## Appendix: Density and surface recombination velocity of nickel disilicide platelets from lifetimes in n-type silicon

### Premises and notation

A model of n-type silicon contains nickel disilicide platelets. Each platelet is a flat circular disc of radius $a$ and zero thickness, and both faces recombine holes. The symbols are:

- $n$, number of platelets per volume;
- $s$, surface recombination velocity on the faces, defined by a hole flux $sp$ into the face, where $p$ is the excess hole concentration in the silicon beside it;
- $D$, diffusivity of holes;
- $\tau$, lifetime under steady uniform generation, defined as $\tau=\langle p\rangle/G$, with $G$ the generation rate per volume and $\langle p\rangle$ the volume average of $p$.

The premises are low injection, so that all rates are linear in $p$; no electric field around the platelets, so that holes move by diffusion; and no recombination elsewhere. The task is to find $n$ and $s$ from lifetimes measured at several platelet radii.

### Lifetime for spheres

Let a sphere of radius $r$ with surface recombination velocity $s_e$ sit at the centre of a spherical cell of radius $R$. The cell holds the volume belonging to one precipitate, so $n=3/(4\pi R^3)$, and no holes cross its outer boundary. At distance $\rho$ from the centre the steady state obeys

$$\frac{D}{\rho^2}\frac{d}{d\rho}\!\left(\rho^2\frac{dp}{d\rho}\right)=-G,\qquad p'(R)=0,\qquad Dp'(r)=s_e\,p(r).$$

One integration with the outer condition gives $p'=G(R^3-\rho^3)/(3D\rho^2)$. The inner condition then fixes $p(r)$, and a second integration gives

$$p(\rho)=\frac{G(R^3-r^3)}{3r^2s_e}+\frac{G}{3D}\left[R^3\left(\frac1r-\frac1\rho\right)-\frac{\rho^2-r^2}{2}\right].$$

Averaging over the silicon between $r$ and $R$ yields

$$\tau=\frac{R^3-r^3}{3r^2s_e}+\frac{R^6/r-\tfrac95R^5+R^3r^2-\tfrac15r^5}{3D(R^3-r^3)}.$$

For $r/R\to0$ the leading terms are $R^3/(3r^2s_e)$ and $R^3/(3rD)$. With $R^3/3=1/(4\pi n)$ they become

$$\tau=\frac{1}{4\pi nrD}+\frac{1}{4\pi nr^2s_e}.$$

The first term is the time for diffusion to the precipitate, the second the time for capture at its surface. The first correction in $r/R$ multiplies the diffusion term by $1-\tfrac95\,r/R$. It is used below to find the bias of the dilute formula.

### Equivalent sphere of a platelet

The sphere is chosen to reproduce the capture rate of an isolated disc in two limits.

**Fast surface, $s\to\infty$.** The concentration vanishes on the disc and tends to $p_\infty$ far away. This is the electrostatic problem of a conducting disc, whose solution gives the hole flux density, summed over both faces, at distance $\rho$ from the disc's centre:

$$j(\rho)=\frac{4Dp_\infty}{\pi\sqrt{a^2-\rho^2}}.$$

Its integral over the disc is the capture rate $8aDp_\infty$. A sphere captures $4\pi rDp_\infty$ in the same limit. Equality requires $r=2a/\pi$.

**Slow surface, $s\to0$.** The concentration is uniform, and the two faces of total area $2\pi a^2$ capture $2\pi a^2sp_\infty$. The sphere captures $4\pi r^2s_ep_\infty$. With the radius already fixed, equality requires $s_e=\pi^2s/8$.

Between these limits the equivalent sphere defines the model. Substitution of $r$ and $s_e$ gives

$$\tau=\frac{A}{a}+\frac{B}{a^2},\qquad A=\frac{1}{8nD},\qquad B=\frac{1}{2\pi ns}.$$

### Data

The following values were made for this exercise and rounded as data are. Five wafers share one density $n$ and one velocity $s$, and within each wafer all platelets have the same radius. The recombination rate of a nickel-free companion wafer has already been subtracted.

| Wafer | $a$ (nm) | $\tau$ (ms) |
|---|---|---|
| 1 | 200 | 0.779 |
| 2 | 300 | 0.391 |
| 3 | 450 | 0.220 |
| 4 | 700 | 0.116 |
| 5 | 950 | 0.0798 |

Each lifetime carries an independent random error with a standard deviation $\sigma_i=\varepsilon\tau_i$, where $\varepsilon$ is 3 %. The radii share one calibration error with a relative standard deviation $u_a$ of 2 %. The temperature is 300 K.

The hole mobility $\mu$ is assumed to be 450 cm²/(V s). The Einstein relation for non-degenerate holes, $D=\mu k_BT/q$, with $q$ the elementary charge, then gives 11.6 cm²/s. An assumed relative standard deviation $u_D$ of 5 % is assigned to this diffusivity.

### Which limit applies?

If diffusion alone set the lifetime, $a\tau$ would be the same in all wafers. From wafer 1 to wafer 5 it falls by a factor of 2.06. If the surface alone set the lifetime, $a^2\tau$ would be the same. It rises by a factor of 2.31. Both terms are therefore needed.

The two end wafers give a first estimate. Solving $a^2\tau=Aa+B$ for this pair,

$$A=\frac{a_5^2\tau_5-a_1^2\tau_1}{a_5-a_1},\qquad B=\frac{a_1a_5(a_1\tau_1-a_5\tau_5)}{a_5-a_1}.$$

The opposite trends of $a\tau$ and $a^2\tau$ are what makes both constants positive. The pair gives $A$ = 5.45 × 10⁻⁹ cm s and $B$ = 2.03 × 10⁻¹³ cm² s.

### Fit to all five wafers

With the $\sigma_i$ held at their stated values, the constants minimise

$$\chi^2=\sum_i\frac{(\tau_i-A/a_i-B/a_i^2)^2}{\varepsilon^2\tau_i^2}.$$

Define the sums

$$S_k=\sum_i\frac{1}{a_i^k\tau_i^2},\qquad T_k=\sum_i\frac{1}{a_i^k\tau_i},\qquad \Delta=S_2S_4-S_3^2.$$

Setting the derivatives with respect to $A$ and $B$ to zero gives $S_2A+S_3B=T_1$ and $S_3A+S_4B=T_2$, hence

$$A=\frac{T_1S_4-T_2S_3}{\Delta},\qquad B=\frac{T_2S_2-T_1S_3}{\Delta}.$$

The determinant can be written as a sum over pairs of wafers,

$$\Delta=\sum_{i<j}\frac{1}{a_i^2\tau_i^2a_j^2\tau_j^2}\left(\frac1{a_i}-\frac1{a_j}\right)^2 .$$

It vanishes if all radii are equal. Repeated measurements at one radius therefore cannot separate $n$ from $s$.

The data give $A$ = 5.39 × 10⁻⁹ cm s and $B$ = 1.99 × 10⁻¹³ cm² s. The minimum of $\chi^2$ is 1.44, which is below the 3 degrees of freedom left by five readings and two constants. The estimates from the end wafers lie within one standard error of the fit, with the standard errors derived in the next section.

Inverting the definitions of $A$ and $B$,

$$n=\frac{1}{8DA},\qquad s=\frac{4DA}{\pi B},$$

the central values are $n$ = 1.99 × 10⁶ cm⁻³ and $s$ = 4.02 × 10⁵ cm/s.

The two terms of the lifetime are equal at $a=B/A$, which is 368 nm. This radius lies between those of wafers 2 and 3, so the data cover both sides of the crossover.

Which of the two terms dominates the lifetime at a given platelet radius? The plot shows the five readings, the fitted $\tau$ and its terms $A/a$ and $B/a^2$ against $a$, with $A$ and $B$ held at their fitted values. The surface term is the larger one below the crossover and the diffusion term above it, but every reading lies clearly above both terms.

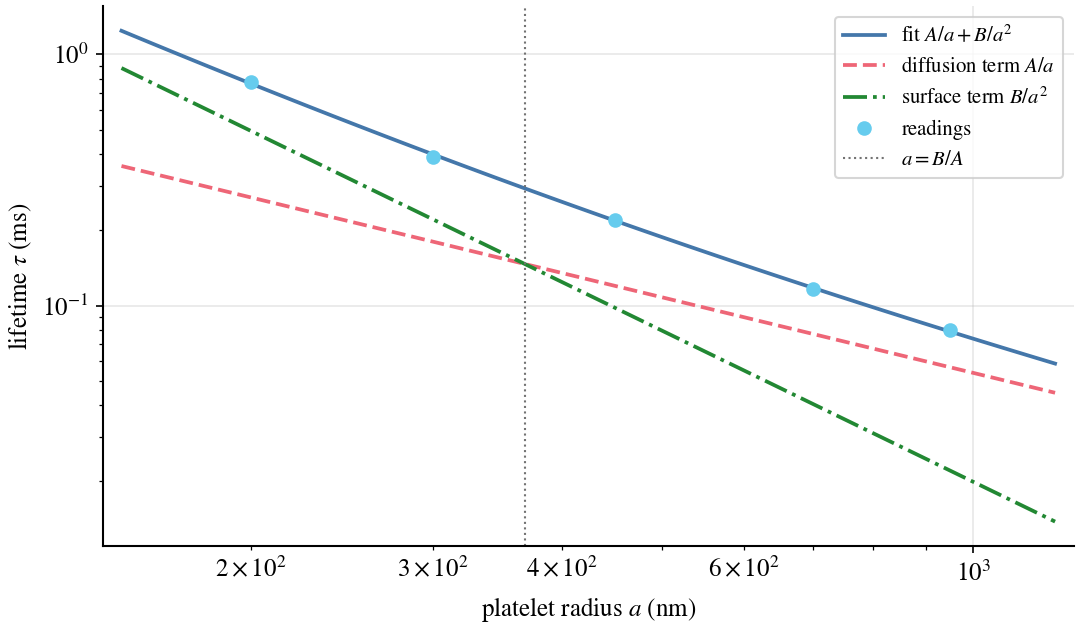

### How lifetime errors carry through

At fixed $\sigma_i$ the constants are linear in the readings. Their relative changes are

$$\frac{\delta A}{A}=\sum_i\alpha_i\frac{\delta\tau_i}{\tau_i},\qquad \frac{\delta B}{B}=\sum_i\beta_i\frac{\delta\tau_i}{\tau_i},$$

$$\alpha_i=\frac{S_4-S_3/a_i}{a_i\tau_i\,\Delta A},\qquad \beta_i=\frac{S_2/a_i-S_3}{a_i\tau_i\,\Delta B}.$$

Here $\Delta A$ and $\Delta B$ in the denominators are products of the determinant with $A$ and $B$. Since $n\propto1/A$ and $s\propto A/B$ at fixed $D$, reading $i$ acts on $\ln n$ with the coefficient $-\alpha_i$ and on $\ln s$ with $\alpha_i-\beta_i$.

| Wafer | Residual (% of $\tau_i$) | $\alpha_i$ | $\beta_i$ | $\alpha_i-\beta_i$ |
|---|---|---|---|---|
| 1 | 1.7 | -0.78 | 1.37 | -2.15 |
| 2 | -2.4 | -0.30 | 0.81 | -1.12 |
| 3 | 0.9 | 0.22 | 0.17 | 0.05 |
| 4 | -1.4 | 0.78 | -0.49 | 1.26 |
| 5 | 1.3 | 1.09 | -0.87 | 1.96 |

A larger reading at the smallest radius lowers $s$, and a larger reading at the largest radius raises it. If all lifetimes and their $\sigma_i$ are multiplied by one factor, $A$ and $B$ grow by that factor. The density falls by it, and $s$ stays unchanged.

For independent errors, summing the squares and products of the linear coefficients gives

$$\sigma_A^2=\frac{\varepsilon^2S_4}{\Delta},\qquad \sigma_B^2=\frac{\varepsilon^2S_2}{\Delta},\qquad \operatorname{cov}(A,B)=-\frac{\varepsilon^2S_3}{\Delta}.$$

The covariance is negative because $S_3$ and $\Delta$ are positive. Let $u_A=\sigma_A/A$, $u_B=\sigma_B/B$ and $c=\operatorname{cov}(A,B)/(AB)$. To first order, the lifetime errors contribute

$$\left(\frac{\sigma_n}{n}\right)_\tau^2=u_A^2,\qquad \left(\frac{\sigma_s}{s}\right)_\tau^2=u_A^2+u_B^2-2c .$$

A negative $c$ increases the error of $s$. The contributions are 4.8 % for $n$ and 10 % for $s$.

The same covariance reduces the error of an interpolated lifetime. At a radius of 550 nm the fit predicts 0.164 ms. Its variance is $\sigma_A^2/a^2+2\operatorname{cov}(A,B)/a^3+\sigma_B^2/a^4$, which corresponds to a relative error of 1.4 %. This is less than the relative error of a single reading, although $n$ and $s$ are each known less well than that.

### Diffusivity and radius errors

A relative error $\delta_D$ in $D$ leaves $A$ and $B$ unchanged. The inversion therefore gives $\delta\ln n=-\delta_D$ and $\delta\ln s=+\delta_D$.

If every radius is multiplied by $1+\kappa$, the same lifetimes are fitted by $(1+\kappa)A$ and $(1+\kappa)^2B$. Both $n$ and $s$ are then divided by $1+\kappa$, so to first order $\delta\ln n=\delta\ln s=-\kappa$.

With independent sources the total relative variances and their covariance are

$$u_n^2=u_A^2+u_D^2+u_a^2,\qquad u_s^2=u_A^2+u_B^2-2c+u_D^2+u_a^2,$$

$$\operatorname{cov}(\ln n,\ln s)=-u_A^2+c-u_D^2+u_a^2 .$$

The correlation coefficient of $\ln n$ and $\ln s$ is −0.82. Its negative sign means that an overestimated density tends to accompany an underestimated velocity. Their product, $ns=1/(2\pi B)$, does not contain $D$, and its relative variance is $u_B^2+4u_a^2$. The data give $ns$ = 8.01 × 10¹¹ cm⁻² s⁻¹ with a relative error of 6.9 %, smaller than the relative error of $s$.

### Bias from the finite distance between platelets

The inferred density corresponds to a cell radius $R$ of 4.93 × 10⁴ nm. In the cell model the diffusion term carries the factor $1-\tfrac95\,r/R$ to first order. With $r=2a/\pi$ the lifetime becomes

$$\tau=\frac Aa+\frac B{a^2}-\theta,\qquad \theta=\frac{18A}{5\pi R}.$$

The offset $\theta$ is independent of the platelet radius. To first order, the corrected constants follow from adding $\theta$ to each reading and repeating the fit with the same $\sigma_i$:

$$\delta A=\theta\,\frac{S_1S_4-S_2S_3}{\Delta},\qquad \delta B=\theta\,\frac{S_2^2-S_1S_3}{\Delta}.$$

Here $\theta$ is 0.00125 ms. Inserting $A+\delta A$ and $B+\delta B$ into the inversion changes $n$ by −2.4 % and $s$ by 3.8 %. Both changes are smaller in magnitude than the corresponding errors from the lifetime readings.

### Inferred parameters

The dilute equivalent-sphere model gives, with one standard deviation from the lifetime, diffusivity and radius errors,

- $n$ = 1.99 × 10⁶ cm⁻³, with an error of 1.4 × 10⁵ cm⁻³;
- $s$ = 4.02 × 10⁵ cm/s, with an error of 4.6 × 10⁴ cm/s.

For $s$, the random lifetime errors contribute more than either the diffusivity or the radius calibration. Both values belong to the model with the assumed mobility. The cell correction changes the central values to $n$ = 1.94 × 10⁶ cm⁻³ and $s$ = 4.18 × 10⁵ cm/s.